\section*{Wafer thickness profile from wheel tilt: limits and scaling}

\textbf{Problem.} A wafer of radius $r_w$ turns on a flat chuck that is perpendicular to its rotation axis. The cutting rim of a cup wheel is a circle of radius $R>r_w/2$ and zero width that passes through the wafer axis. Thermal drift of the spindle tilts the rim plane by the small slope $a$ along the line of centres, positive if the plane rises towards the wheel centre, and by the small slope $b$ across that line. Find the thickness profile, its scaling, its limits and crossovers, and evaluate them for a sapphire wafer.

\textbf{Premises.} Wafer, chuck and wheel are rigid. The whole rim cuts, the feed is stopped for at least one wafer revolution, and the tilt is constant during that revolution. Before it, the surface lies nowhere below the final cut. Heights are kept to first order in the slopes. The height $z$ is measured from the wafer centre, so on the flat chuck $z(r)$ is the local thickness minus the central thickness.

\subsection*{(a) Profile [5 marks]}

Put the origin on the wafer axis and the wheel centre at $(R,0)$. A rim point at distance $r$ from the axis satisfies $x^2+y^2=r^2$ and $(x-R)^2+y^2=R^2$. Subtraction gives
\begin{equation}
x=\frac{r^2}{2R},\qquad y=\pm\, r\sqrt{1-\frac{r^2}{4R^2}} .
\end{equation}
Tilting shortens horizontal projections by a relative amount of second order in the slopes, so these coordinates suffice in the first-order height $ax+by$.

Each annulus of the turning wafer passes under both rim points. The lower one sets the final surface. With $c=|b|$,
\begin{equation}
z(r)=\frac{a r^2}{2R}-c\,r\sqrt{1-\frac{r^2}{4R^2}} .
\label{profile}
\end{equation}
The slope $a$ gives a parabola whose sign follows $a$. For $r\ll 2R$ the term in $c$ is $-cr$ to leading order. A nonzero slope $b$ thus gives a conical peak near the centre for either sign of $b$, because reversing $b$ exchanges the two cutting arcs.

\subsection*{(b) Dimensional analysis [3 marks]}

Multiplying all heights by a common positive factor leaves the first-order problem unchanged, so vertical and horizontal lengths may carry independent units. Slopes then have the dimension vertical over horizontal. For $c>0$ the independent dimensionless groups give
\begin{equation}
\frac{z}{Rc}=f\!\left(\frac{r}{R},\kappa\right),\qquad \kappa=\frac{a}{c} .
\end{equation}
Let $D$ be the largest minus the smallest thickness on the wafer. Then
\begin{equation}
\frac{D}{Rc}=F(s,\kappa),\qquad s=\frac{r_w}{2R},\quad 0<s<1 .
\end{equation}
If drift multiplies both slopes by the same positive factor, $D$ grows by that factor and the shape is unchanged. Changes of shape come from $\kappa$ and $s$.

\subsection*{(c) Extrema and the three regimes [6 marks]}

Set $r=2R\sin\varphi$, $r_w=2R\sin\varphi_w$ and $A=\sqrt{a^2+c^2}$. Define $\delta$ between $0$ and $\pi$ by $\cos\delta=a/A$ and $\sin\delta=c/A$. Equation (\ref{profile}) becomes
\begin{equation}
z=R\left[a(1-\cos2\varphi)-c\sin2\varphi\right]
=R\left[a-A\cos(2\varphi-\delta)\right].
\label{phase}
\end{equation}
The height falls from the centre until $2\varphi=\delta$ and rises afterwards. The minimum on the full rim range is therefore
\begin{equation}
r_m=2R\sin\frac{\delta}{2},\qquad z_m=-R(A-a).
\label{minimum}
\end{equation}
The highest point of the wafer is its centre or its edge. The edge height is
\begin{equation}
z_w=2R\left(a s^2-c s\sqrt{1-s^2}\right).
\end{equation}
The minimum reaches the edge when $\delta=2\varphi_w$, and the edge is level with the centre when $\delta=\varphi_w$. The corresponding values of $\kappa=\cot\delta$ are
\begin{equation}
\kappa_1=\frac{1-2s^2}{2s\sqrt{1-s^2}},\qquad
\kappa_2=\frac{\sqrt{1-s^2}}{s}.
\label{cross}
\end{equation}
Hence
\begin{equation}
D=\left\{
\begin{array}{ll}
-z_w, & \kappa\le\kappa_1,\\
R(A-a), & \kappa_1\le\kappa\le\kappa_2,\\
z_w+R(A-a), & \kappa\ge\kappa_2.
\end{array}\right.
\label{range}
\end{equation}
These are a central peak falling to the edge, a ring-shaped valley with the centre highest, and a ring-shaped valley with the edge highest.

\subsection*{(d) Small and large slope ratio [5 marks]}

\emph{Small $|\kappa|$.} For $s<1/\sqrt2$, $\kappa_1$ is positive and the first line of (\ref{range}) holds around $\kappa=0$:
\begin{equation}
\frac{D}{Rc}=2s\sqrt{1-s^2}-2\kappa s^2 .
\end{equation}
For $s>1/\sqrt2$ the second line holds there, and
\begin{equation}
\frac{D}{Rc}=\sqrt{1+\kappa^2}-\kappa=1-\kappa+\frac{\kappa^2}{2}+O(\kappa^4).
\end{equation}

\emph{Large positive $\kappa$.} Put $q=c/a$. Expansion of (\ref{minimum}) gives
\begin{equation}
r_m=Rq\left(1-\frac{3q^2}{8}+\dots\right),\qquad
z_m=-\frac{Rc^2}{2a}\left(1-\frac{q^2}{4}+\dots\right).
\end{equation}
The valley moves to the centre and becomes shallow. The third line of (\ref{range}) becomes
\begin{equation}
D=\frac{a r_w^2}{2R}-c r_w\sqrt{1-s^2}+\frac{Rc^2}{2a}+\dots
\end{equation}
The leading correction to the parabola is linear in $c$ and lowers $D$.

\emph{Large negative $\kappa$.} The first line gives $D=|a|r_w^2/(2R)+c r_w\sqrt{1-s^2}$. The two tilts now add.

The two terms of (\ref{profile}) have equal magnitude at $r=2Rc/A$. For this radius to be the wafer edge, $|\kappa|$ must equal $\kappa_2$.

\subsection*{(e) Small and large radii [5 marks]}

\emph{Large wheel or small wafer.} For fixed slopes with $c>0$, $s\to0$ leads to the first regime:
\begin{equation}
D=c r_w-\frac{a r_w^2}{2R}-\frac{c r_w^3}{8R^2}+\dots
\end{equation}
The leading term is a cone and does not contain $R$. The crossovers (\ref{cross}) become
\begin{equation}
\kappa_1=\frac{1}{2s}-\frac{3s}{4}+\dots,\qquad
\kappa_2=\frac1s-\frac s2+\dots
\end{equation}
To leading order they lie at $R/r_w$ and $2R/r_w$.

\emph{Smallest wheel.} Let $s=1-\varepsilon$ with $\varepsilon\to0$. For $a>0$ the third regime applies, and
\begin{equation}
\frac{D}{R}=A+a-2c\sqrt{2\varepsilon}+O(\varepsilon).
\end{equation}
For $a\le0$ the second regime applies in this limit, with $D=R(A-a)$.

\emph{Crossover radii for $a>0$.} At fixed $R$, $D$ grows with wafer radius up to $r_m$, stays constant up to $r_0=2R\sin\delta=2Rc/A$, and then grows again. At fixed $r_w$, the crossovers lie at the wheel radii
\begin{equation}
R_1=\frac{r_w}{2\sin(\delta/2)},\qquad R_2=\frac{r_w}{2\sin\delta}.
\end{equation}
The first regime has $R>R_1$, the second $R_2<R<R_1$, and the third $R<R_2$.

\subsection*{(f) Best compensation of a given cross tilt [4 marks]}

Hold $c>0$ fixed and vary $a$. In the first two regimes
\begin{equation}
\frac{dD}{da}=-2Rs^2\quad\mbox{and}\quad
\frac{dD}{da}=R\left(\frac aA-1\right),
\end{equation}
both negative. In the third regime $dD/da=R(\cos\delta-\cos2\varphi_w)$, which is positive because $\delta\le\varphi_w<2\varphi_w<\pi$. The minimum is therefore at $a=c\kappa_2$, where centre and edge are level:
\begin{equation}
D_{\min}=Rc\left(\frac{1}{\sin\varphi_w}-\cot\varphi_w\right)
=Rc\tan\frac{\varphi_w}{2}.
\label{best}
\end{equation}
Relative to $a=0$, for $s<1/\sqrt2$,
\begin{equation}
\frac{D_{\min}}{D(a=0)}=\frac{\tan(\varphi_w/2)}{\sin2\varphi_w}
=\frac14\left(1+\frac{3s^2}{4}+\dots\right).
\end{equation}
A parabola thus reduces the thickness range of a small-$s$ cone to one quarter, but cannot remove it.

\subsection*{(g) Sapphire wafer and thermal drift [6 marks]}

The wafer diameter is 100 mm. The assumed wheel radius is 100 mm, so $s=0.250$. Under the rigid-body premises the sapphire enters through its radius alone.

For the drift, take a model spindle plate resting on upright columns of assumed length 300 mm and assumed expansion coefficient 11 $\mu$m/(m\,K). Opposite columns are an assumed 200 mm apart in each direction. Let $\Delta T_a$ and $\Delta T_b$ be the temperature differences between opposite columns, taken positive when the column at larger $x$ or $y$ is warmer. With column length $L$, spacing $d$ and expansion coefficient $\alpha_T$,
\begin{equation}
a=\frac{\alpha_T L\,\Delta T_a}{d},\qquad
b=\frac{\alpha_T L\,\Delta T_b}{d}.
\end{equation}
Uniform heating of the columns leaves both slopes unchanged. The wheel is taken to be positioned so that its rim still passes through the wafer axis.

For assumed differences $\Delta T_a=0.5$ K and $\Delta T_b=0.2$ K, the slopes are $a=8.25$ $\mu$m/m and $b=3.30$ $\mu$m/m. Thus $\kappa=2.50$, between $\kappa_1=1.81$ and $\kappa_2=3.87$. The valley lies at $r_m=37.8$ mm, and
\begin{equation}
D=R(A-a)=0.0636\ \mu\mathrm{m}.
\end{equation}
With these slopes the crossover wheel radii are $R_1=132$ mm and $R_2=67.3$ mm.

The table keeps $\Delta T_b$ and varies $\Delta T_a$ over further assumed values.

\begin{center}
\begin{tabular}{rrrrr}
$\Delta T_a$ (K) & $\kappa$ & $z_w$ ($\mu$m) & lowest $z$ ($\mu$m) & $D$ ($\mu$m)\\ \hline
−0.5 & −2.50 & −0.263 & −0.263 & 0.263\\
0 & 0 & −0.160 & −0.160 & 0.160\\
0.5 & 2.50 & −0.0566 & −0.0636 & 0.0636\\
1.5 & 7.50 & 0.150 & −0.0219 & 0.172
\end{tabular}
\end{center}

The first two rows belong to the first regime, the third row to the second, and the last row to the third. At this $\Delta T_b$ the crossovers occur at $\Delta T_a=0.361$ K and $0.775$ K.

The second crossover is also the best compensation. Equation (\ref{best}) gives $D_{\min}=0.0419$ $\mu$m, which is 0.262 times the range at $\Delta T_a=0$. These thickness ranges are results of the assumed wheel and column model.

How does the wafer profile change as $\Delta T_a$ rises while the cross tilt stays the same? The curves show $z(r)$ from the centre to the wafer edge for five values of $\Delta T_a$, with $\Delta T_b=0.2$ K and $R=100$ mm held fixed. The central peak falling to the edge gives way to a ring-shaped valley, whose outer side is level with the centre at $\Delta T_a=0.775$ K and stands well above it at 1.5 K.

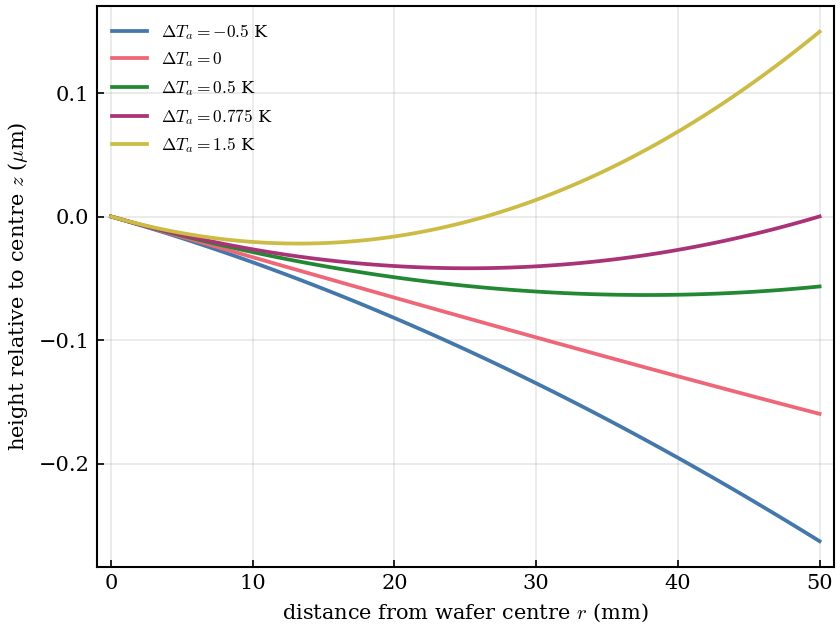

